SPHERE OVER PLATE: NEAR-FIELD HEAT CONDUCTANCE IN THE PROXIMITY APPROXIMATION

1. Quantities and premises

A sphere of radius R hangs above the flat face of a wide plate. The smallest distance between the two surfaces is the gap d. The sphere has temperature T + ΔT and the plate has temperature T. The heat current Q from sphere to plate is taken to be linear in ΔT, so Q = G ΔT defines the conductance G, in W/K.

The reference geometry is a pair of parallel plates of the same materials, separated by a distance u. Their radiative conductance per unit area is h_tot(u), in W/(m² K). At large u it tends to a constant h_far, and the near-field part is the difference

h_nf(u) = h_tot(u) − h_far.

In what follows, G is the sphere–plate conductance that comes from h_nf. The far-field exchange is a separate term and is left out of G.

The derivation rests on four premises.

(P1) Each body has a uniform temperature.

(P2) h_nf(u) is positive and continuous for u > 0, and its integral from any u > 0 to infinity is finite.

(P3) Exchange is local. A small piece of the sphere at vertical distance u from the plate contributes h_nf(u) times its area, as if it belonged to parallel plates with gap u. The contributions add.

(P4) The lower hemisphere contributes, and the upper one does not.

One function carries most of the argument. It is the area under h_nf beyond a given gap:

H(u) = ∫ from u to ∞ of h_nf(v) dv, so that dH/du = −h_nf(u).

By (P2), H is positive, decreases with u, and tends to zero as u → ∞. The goal is to show that for a large sphere

G(d) ≈ 2πR H(d).

2. Cutting the hemisphere into rings

Let ρ be the horizontal distance from the vertical axis through the centre of the sphere. The centre lies at height d + R above the plate. A point of the lower hemisphere at distance ρ lies √(R² − ρ²) below the centre, so its local gap is

u(ρ) = d + R − √(R² − ρ²), with 0 ≤ ρ ≤ R.

The gap is d on the axis and d + R at the equator.

The points between ρ and ρ + dρ form a ring. Premise (P3) does not say which area belongs to a tilted piece: its projection on the plate, or its own surface. Take the projection first, which is 2πρ dρ. Then

G_proj = ∫ from 0 to R of 2πρ h_nf(u(ρ)) dρ.

PAUSE AND PREDICT. The function h_nf depends on u, while the integral runs over ρ. If u becomes the integration variable, how much projected area belongs to each interval du? Does this area grow, shrink or stay the same as you move outward from the axis?

ANSWER. Differentiate the local gap:

du = ρ dρ / √(R² − ρ²).

The square root equals R + d − u, by the definition of u(ρ). Therefore

ρ dρ = (R + d − u) du.

The projected area per unit of gap is 2π(R + d − u). It starts at 2πR on the axis and shrinks linearly to zero at the equator. The integral becomes

G_proj = 2π ∫ from d to d + R of (R + d − u) h_nf(u) du.

No approximation has entered beyond the premises.

3. Where the factor 2πR comes from

PAUSE AND PREDICT. Suppose h_nf is concentrated at gaps far smaller than R. What can you put in place of the weight R + d − u, and what does the integral become?

ANSWER. At those gaps u − d is small compared with R, so the weight is close to R. The integral is then close to R H(d), and G is close to 2πR H(d).

This argument can be made quantitative. Use h_nf = −dH/du and integrate by parts:

∫ from d to d + R of (R + d − u) h_nf(u) du
= [−(R + d − u) H(u)] between d and d + R − ∫ from d to d + R of H(u) du
= R H(d) − ∫ from d to d + R of H(u) du.

The boundary term at the equator vanishes because the weight is zero there. Hence

G_proj = 2πR H(d) (1 − ε_proj),

ε_proj = (1/R) ∫ from d to d + R of H(u) du, divided by H(d).

In words, the relative deficit ε_proj is the average of H over one radius of gap, measured in units of its starting value H(d).

Now keep d and the function h_nf fixed and let R grow. Since H tends to zero at large gaps, its average over an interval of growing length R also tends to zero. So ε_proj → 0, and the leading result is

G(d) = 2πR ∫ from d to ∞ of h_nf(u) du.

This is the proximity, or Derjaguin, approximation for heat transfer. Its derivative with respect to the gap is

dG/dd = −2πR h_nf(d).

In this approximation, the slope divided by −2πR therefore gives h_nf, the near-field part of the plate–plate conductance per unit area, at the same gap.

4. The other choice of area

PAUSE AND PREDICT. Let each ring count with its own surface area on the sphere instead of its projection. Will the leading result change?

ANSWER. The surface of a ring exceeds its projection by the factor R/√(R² − ρ²), the inverse cosine of its tilt. Its area is

2πρ dρ · R/√(R² − ρ²) = 2πR du.

Equal intervals of gap now carry equal areas, and

G_surf = 2πR ∫ from d to d + R of h_nf(u) du = 2πR H(d) (1 − ε_surf),

ε_surf = H(d + R)/H(d).

This deficit also vanishes as R → ∞, so the leading result is the same. Because H decreases, its average over the interval from d to d + R is at least its value at the end, so ε_surf ≤ ε_proj.

The two countings agree on 2πR H(d) and differ in the correction. Local exchange as stated in (P3) therefore fixes the leading term, but it does not fix the coefficient of the correction. In units of 2πR H(d), the two results differ by ε_proj − ε_surf, which is at most ε_proj.

5. First application: an inverse-square law

Take h_nf(u) = A/u², where A is a constant in W/K. Then H(u) = A/u, and

G(d) = 2πRA/d.

PAUSE AND PREDICT. The plates follow 1/u² and the sphere follows 1/d. Where did one power of the gap go?

ANSWER. It went into the area that takes part. On the axis the weight per unit gap is 2πR, so the gaps between d and 2d occupy an area of about 2πRd. Multiplying this area, proportional to d, by A/d² leaves 1/d.

The deficit follows from the average of A/u:

ε_proj = (d/R) ln(1 + R/d).

For d ≪ R this is of order (d/R) ln(R/d). The logarithm arises because each factor of two in gap, between d and R, adds the same amount to the integral of 1/u. The other counting gives ε_surf = d/(d + R), which has no logarithm. The choice of area thus affects the result at order (d/R) ln(R/d).

6. Two spheres

Let two spheres with radii R₁ ≤ R₂ face each other at smallest gap d. Premise (P3) is applied to pieces opposite each other at the same distance ρ from the line of centres, with projected areas. Write S₁ = √(R₁² − ρ²) and S₂ = √(R₂² − ρ²). The local gap is

u = d + (R₁ − S₁) + (R₂ − S₂), with 0 ≤ ρ ≤ R₁.

PAUSE AND PREDICT. Each surface now bends away from the other. Should the pair conduct more or less than the smaller sphere above a plate at the same d?

ANSWER. Differentiation gives du = ρ dρ (1/S₁ + 1/S₂), and therefore

ρ dρ = w du, with w = S₁S₂/(S₁ + S₂).

On the axis the weight is

w = R₁R₂/(R₁ + R₂) = R_eff.

Away from the axis S₁ and S₂ are smaller, and so is w. Now let both radii grow at a fixed ratio, with d and h_nf fixed. A given local gap u then belongs to a value of ρ that becomes small compared with both radii, so w/R_eff → 1 at each fixed u. The ratio also stays at or below 1, and h_nf is integrable. The dominated convergence theorem allows the limit to be taken under the integral:

G(d) = 2πR_eff H(d).

Since R_eff < R₁, the pair conducts less than the smaller sphere above a plate, in this leading order. Two equal spheres have R_eff = R/2 and half the conductance of one sphere above a plate. As R₂ → ∞, R_eff → R₁ and the plate result returns.

7. A logarithmic gap dependence

Now turn to a gold-coated sphere above a gold plate. The coating and the plate are both represented by one function h_nf, and R is the outer radius of the coated sphere. The function is an assumed model law, not a computed property of gold. It is chosen to give a conductance that varies with the logarithm of the gap.

PAUSE AND PREDICT. Which power law for the plates gives a logarithm for the sphere?

ANSWER. The sphere result integrates h_nf once, so the candidate is h_nf = B/u, with B in W/(m K).

There is an obstacle. The integral of B/u up to infinity diverges, in conflict with (P2). The finite hemisphere still gives finite sums, but the two countings now disagree in a lasting way:

G_proj = 2πB [(R + d) ln(1 + R/d) − R],

G_surf = 2πRB ln(1 + R/d).

For d ≪ R they differ by nearly 2πRB, an amount that does not vanish relative to B times R. The logarithm itself is shared, but the constant next to it depends on the choice of area. A well-defined result needs a law that falls faster at large gaps.

Introduce a crossover length ℓ:

h_nf(u) = Bℓ / [u(u + ℓ)] = B [1/u − 1/(u + ℓ)].

For u ≪ ℓ this approaches B/u. For u ≫ ℓ it approaches Bℓ/u², which is integrable. Premise (P2) now holds.

The integral of the two fractions is

H(u) = B ln(1 + ℓ/u).

To check it, differentiate: dH/du = B [1/(u + ℓ) − 1/u] = −h_nf(u), and H → 0 as u → ∞. The proximity approximation gives

G(d) = 2πRB ln(1 + ℓ/d).

PAUSE AND PREDICT. What does this become for d ≪ ℓ, and what for d ≫ ℓ?

ANSWER. For d ≪ ℓ the 1 in the logarithm drops out, and G ≈ 2πRB ln(ℓ/d). For d ≫ ℓ, ln(1 + ℓ/d) ≈ ℓ/d, and G ≈ 2πRBℓ/d. The second form is the result of section 5 with A = Bℓ.

Doubling the gap lowers the conductance by

G(d) − G(2d) = 2πRB ln[2(d + ℓ)/(2d + ℓ)].

The argument of the logarithm is below 2 and tends to 2 as d/ℓ → 0. In the logarithmic range each doubling therefore removes nearly the same amount, 2πRB ln 2. Under an inverse-square law each doubling would remove half of what is left.

8. The correction for the logarithmic law

PAUSE AND PREDICT. For the inverse-square law the correction was of order (d/R) ln(R/d). Will the logarithmic law have the same correction, a smaller one or a larger one? Recall that ε_proj is an average of H, and that H now falls slowly as long as u < ℓ.

ANSWER. The average requires the integral

J = ∫ from d to d + R of ln(1 + ℓ/u) du.

An antiderivative of ln(1 + ℓ/u) is u ln(1 + ℓ/u) + ℓ ln(u + ℓ). In its derivative, the term −ℓ/(u + ℓ) from the first product cancels +ℓ/(u + ℓ) from the second. Inserting the limits gives

J = (d + R) ln(1 + ℓ/(d + R)) − d ln(1 + ℓ/d) + ℓ ln[(d + R + ℓ)/(d + ℓ)],

ε_proj = J / [R ln(1 + ℓ/d)].

Consider the ordering d ≪ ℓ ≪ R. The first term of J tends to ℓ, the second is small compared with ℓ, and the third tends to ℓ ln(R/ℓ). So

ε_proj ≈ (ℓ/R) [1 + ln(R/ℓ)] / ln(ℓ/d).

The small parameter is now ℓ/R instead of d/R. Reducing d at fixed ℓ and R leaves the numerator unchanged and raises the denominator as a logarithm. The deficit does go to zero, but as slowly as 1/ln(ℓ/d).

PAUSE AND PREDICT. Suppose you use the slope of G against d instead of G itself. Does the large correction survive?

ANSWER. Differentiate G_proj = 2π [R H(d) − ∫ from d to d + R of H(u) du]. The integral has two moving limits, and the result is

−dG_proj/dd = 2π [R h_nf(d) − H(d) + H(d + R)].

Compared with 2πR h_nf(d), the slope is reduced by the fraction

ε_slope = [H(d) − H(d + R)] / [R h_nf(d)].

For the logarithmic law this reads

ε_slope = (d/R)(1 + d/ℓ) [ln(1 + ℓ/d) − ln(1 + ℓ/(d + R))].

For d ≪ ℓ ≪ R it is of order (d/R) ln(ℓ/d). The small parameter d/R has returned. The slow tail of H contributes a nearly constant amount to the deficit of G, and a constant has no slope.

9. Numerical illustration: gold-coated sphere over gold

Take a coated sphere of outer radius R = 0.05 mm above the plate. The model law has the assumed strength B = 10⁻⁶ W/(m K) and the assumed crossover length ℓ = 1000 nm. The results belong to this model. The gaps are 20, 40 and 80 nm.

PAUSE AND PREDICT. From the smallest gap to the next, d doubles. Will G fall to about half?

First find the scale of the conductance:

2πRB = 3.14 × 10⁻¹⁰ W/K.

Multiplying by ln(1 + ℓ/d) gives the proximity result:

d = 20 nm: G = 1.24 × 10⁻⁹ W/K
d = 40 nm: G = 1.02 × 10⁻⁹ W/K
d = 80 nm: G = 8.18 × 10⁻¹⁰ W/K

ANSWER. The first doubling leaves the fraction 0.829 of the conductance, well above one half. The two doublings remove 2.12 × 10⁻¹⁰ W/K and 2.06 × 10⁻¹⁰ W/K. Both steps lie below the limiting value 2πRB ln 2 = 2.18 × 10⁻¹⁰ W/K, as section 7 requires.

At the smallest gap the plate–plate coefficient of the model is h_nf(d) = 49.0 W/(m² K). A temperature difference of 10 K drives a near-field heat current Q = G ΔT = 1.24 × 10⁻⁸ W through the sphere–plate gap.

The corrections at the smallest gap are:

projected area: ε_proj = 2.45 percent
surface area: ε_surf = 0.503 percent
slope of G, projected area: ε_slope = 0.160 percent

An inverse-square law at the same d and R would have ε_proj = 0.313 percent. The logarithmic law has the larger deficit. The correction to the slope is less than a tenth of the correction to G.

The gap d is varied at fixed R = 0.05 mm and ℓ = 1000 nm, and the projected-area corrections are plotted for both laws. Toward small gaps, ε_proj of the logarithmic law falls only slowly, while its ε_slope and the ε_proj of the inverse-square law fall much faster.

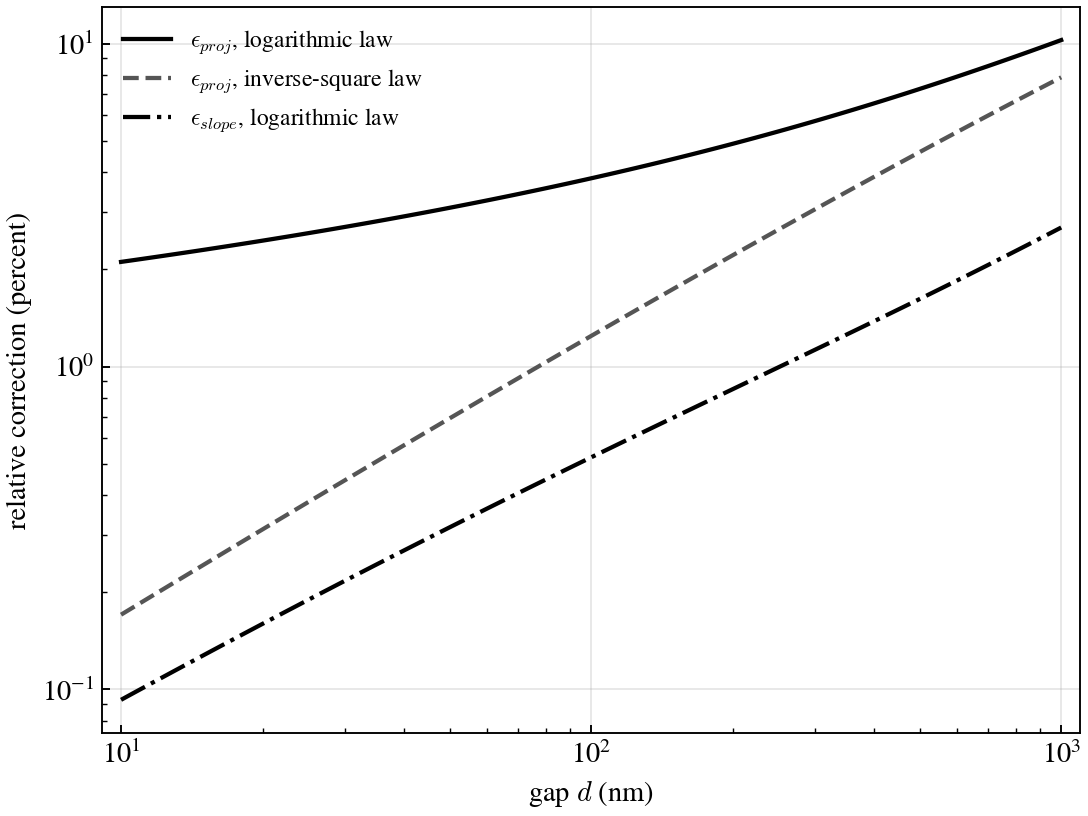

With the projected-area correction included, the conductance at the smallest gap is 1.20 × 10⁻⁹ W/K, compared with 1.24 × 10⁻⁹ W/K from G = 2πRB ln(1 + ℓ/d).